**On "the ratio".** The convention here is $\mathrm{TMR}=(R_{AP}-R_P)/R_P$, with $R_P$ and $R_{AP}$ the resistances for parallel and antiparallel magnetisations. In conductances $G=1/R$ this reads

$$\mathrm{TMR}=\frac{G_P-G_{AP}}{G_{AP}} .$$

The denominator holds the antiparallel conductance, and this is why the antiparallel resistance-area product will appear in the result.

**On the smallest model.** Two spin levels per electrode suffice. An electrode magnetised along $\pm z$ has the spin weights

$$\rho_\pm=\tfrac12(1\pm p\,\sigma_z),\qquad 0<p<1 .$$

Both electrodes have the same polarisation $p$, tunnelling conserves spin, and the response is linear. The barrier conductance per area is taken as $2\gamma\,\mathrm{Tr}(\rho_1\rho_2)$, where $\gamma$ is a constant of the barrier. The two traces are $(1+p^2)/2$ and $(1-p^2)/2$, so

$$\frac{1}{RA_P}=\gamma(1+p^2),\qquad \frac{1}{RA_{AP}}=\gamma(1-p^2),\qquad \mathrm{TMR}_0=\frac{2p^2}{1-p^2}.$$

**On "sidewall conductance".** The redeposited residue joins the same two electrodes as the barrier does, and the leads have no resistance. The residue is therefore a parallel conductor, and conductances add. With $g$ the conductance per unit perimeter, a round pillar of diameter $D$ has

$$G_s=\pi D g,\qquad A=\frac{\pi D^2}{4},\qquad \frac{G_s}{A}=\frac{4g}{D}.$$

The factor 4 is the perimeter-to-area ratio of a circle, multiplied by $D$.

**On "spin-independent".** The same $G_s$ is added in both alignments, so it cancels from $G_P-G_{AP}$ and stays in the denominator:

$$\mathrm{TMR}=\frac{2p^2}{1-p^2+4g/(\gamma D)} .$$

This is the closed solution of the model. Dividing numerator and denominator by $1-p^2$ gives

$$\mathrm{TMR}=\frac{\mathrm{TMR}_0}{1+x},\qquad x=\frac{4g\,RA_{AP}}{D}.$$

**On the generality of two levels.** For any two positive intrinsic conductances, whatever their origin, $\mathrm{TMR}_0=(G_P-G_{AP})/G_{AP}$ and

$$\frac{G_P-G_{AP}}{G_{AP}+G_s}=\frac{\mathrm{TMR}_0}{1+G_s/G_{AP}},\qquad \frac{G_s}{G_{AP}}=\frac{4g\,RA_{AP}}{D}=x .$$

This is the general formula. Any pair with $G_P>G_{AP}$ is reproduced by

$$p^2=\frac{G_P-G_{AP}}{G_P+G_{AP}},\qquad \gamma A=\frac{G_P+G_{AP}}{2}.$$

Here $0<p^2<1$, as the model requires. The model and the general formula thus agree for every such pair.

**On "the same residue".** Take a model junction with assumed values $p=$ 0.7, $RA_P=$ 5 Ω µm² and $g=$ 100 S/m. They give $RA_{AP}=$ 14.6 Ω µm² and $\mathrm{TMR}_0=$ 192 %. Two pillars share these values and differ in diameter. Adding the conductances directly gives:

| $D$ (nm) | $x$ | $R_P$ (kΩ) | $R_{AP}$ (kΩ) | TMR (%) |
|---|---|---|---|---|
| 80 | 0.0730 | 0.970 | 2.71 | 179 |
| 20 | 0.292 | 14.5 | 36.0 | 149 |

The general formula returns the same last column. The barrier conductance falls as $D^2$ and the sidewall conductance as $D$, so $x$ grows as $1/D$.

**On carrying a loss from one diameter to another.** Let $r=\mathrm{TMR}/\mathrm{TMR}_0$ be the retained fraction. Since $1/r-1=x$, equal $g$ and equal $RA_{AP}$ imply

$$\frac{1}{r_2}-1=\frac{D_1}{D_2}\left(\frac{1}{r_1}-1\right).$$

The larger pillar retains $r_1=$ 0.932. The relation then gives $r_2=$ 0.774 for the 20 nm pillar, in agreement with the table.

**On the length hidden in the formula.** Writing $D_s=4g\,RA_{AP}$ turns the result into

$$\mathrm{TMR}=\mathrm{TMR}_0\,\frac{D}{D+D_s}.$$

At $D=D_s$ barrier and sidewall conduct equally in the antiparallel state, and half the ratio is left. For the model junction $D_s=$ 5.84 nm.

How does the ratio fall as the pillar is made narrower? The plot shows TMR against $D$ for the model junction, with $p=$ 0.7, $RA_P=$ 5 Ω µm² and $g=$ 100 S/m held fixed. The curve passes through $\mathrm{TMR}_0/2$ at $D=D_s$ and approaches $\mathrm{TMR}_0$ only gradually as the pillar widens.

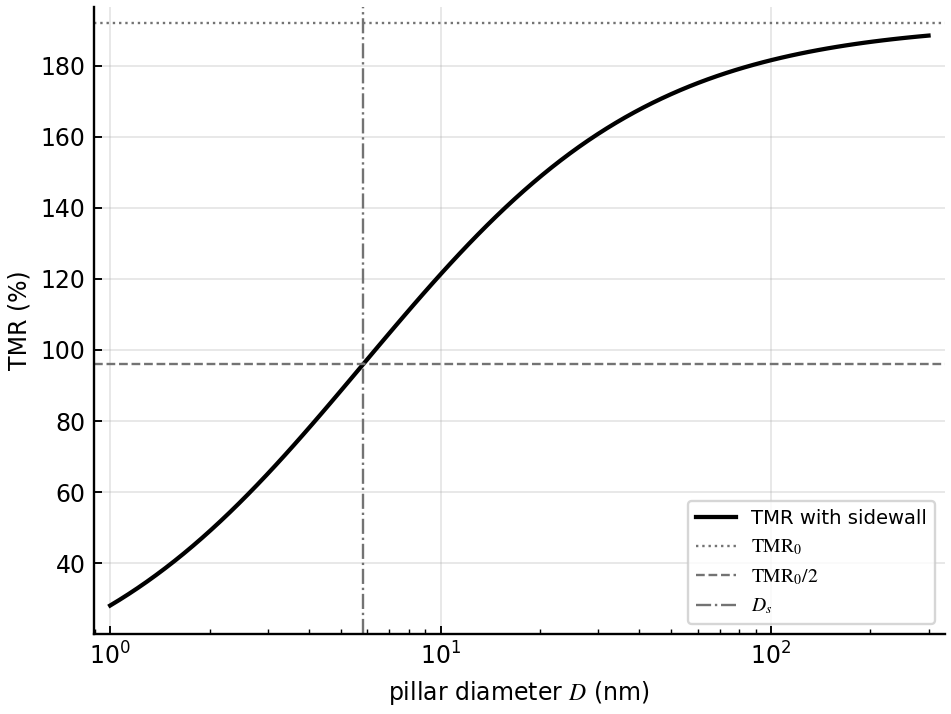

**On "intrinsic".** The product formed from the total antiparallel resistance of the shunted pillar is

$$RA'_{AP}=\frac{A}{G_{AP}+G_s}=\frac{RA_{AP}}{1+x}.$$

It already contains the sidewall. Since $4g\,RA'_{AP}/D=x/(1+x)$, the formula in terms of this apparent product is

$$\mathrm{TMR}=\mathrm{TMR}_0\left(1-\frac{4g\,RA'_{AP}}{D}\right).$$

Putting $RA'_{AP}$ in place of $RA_{AP}$ in the original formula gives $\mathrm{TMR}_0(1+x)/(1+2x)$ instead. This is too large, because $(1+x)^2>1+2x$. For the 20 nm pillar the mistake yields 157 % where the model has 149 %.

**On the other normalisation.** If the resistance change is divided by $R_{AP}$, the ratio becomes $(G_P-G_{AP})/G_P$. The sidewall then adds to $G_P$, and the reduction factor is $1/(1+4g\,RA_P/D)$. In both normalisations the product in the factor belongs to the state whose conductance stands in the denominator of the ratio, which is the state opposite to the one whose resistance normalises it.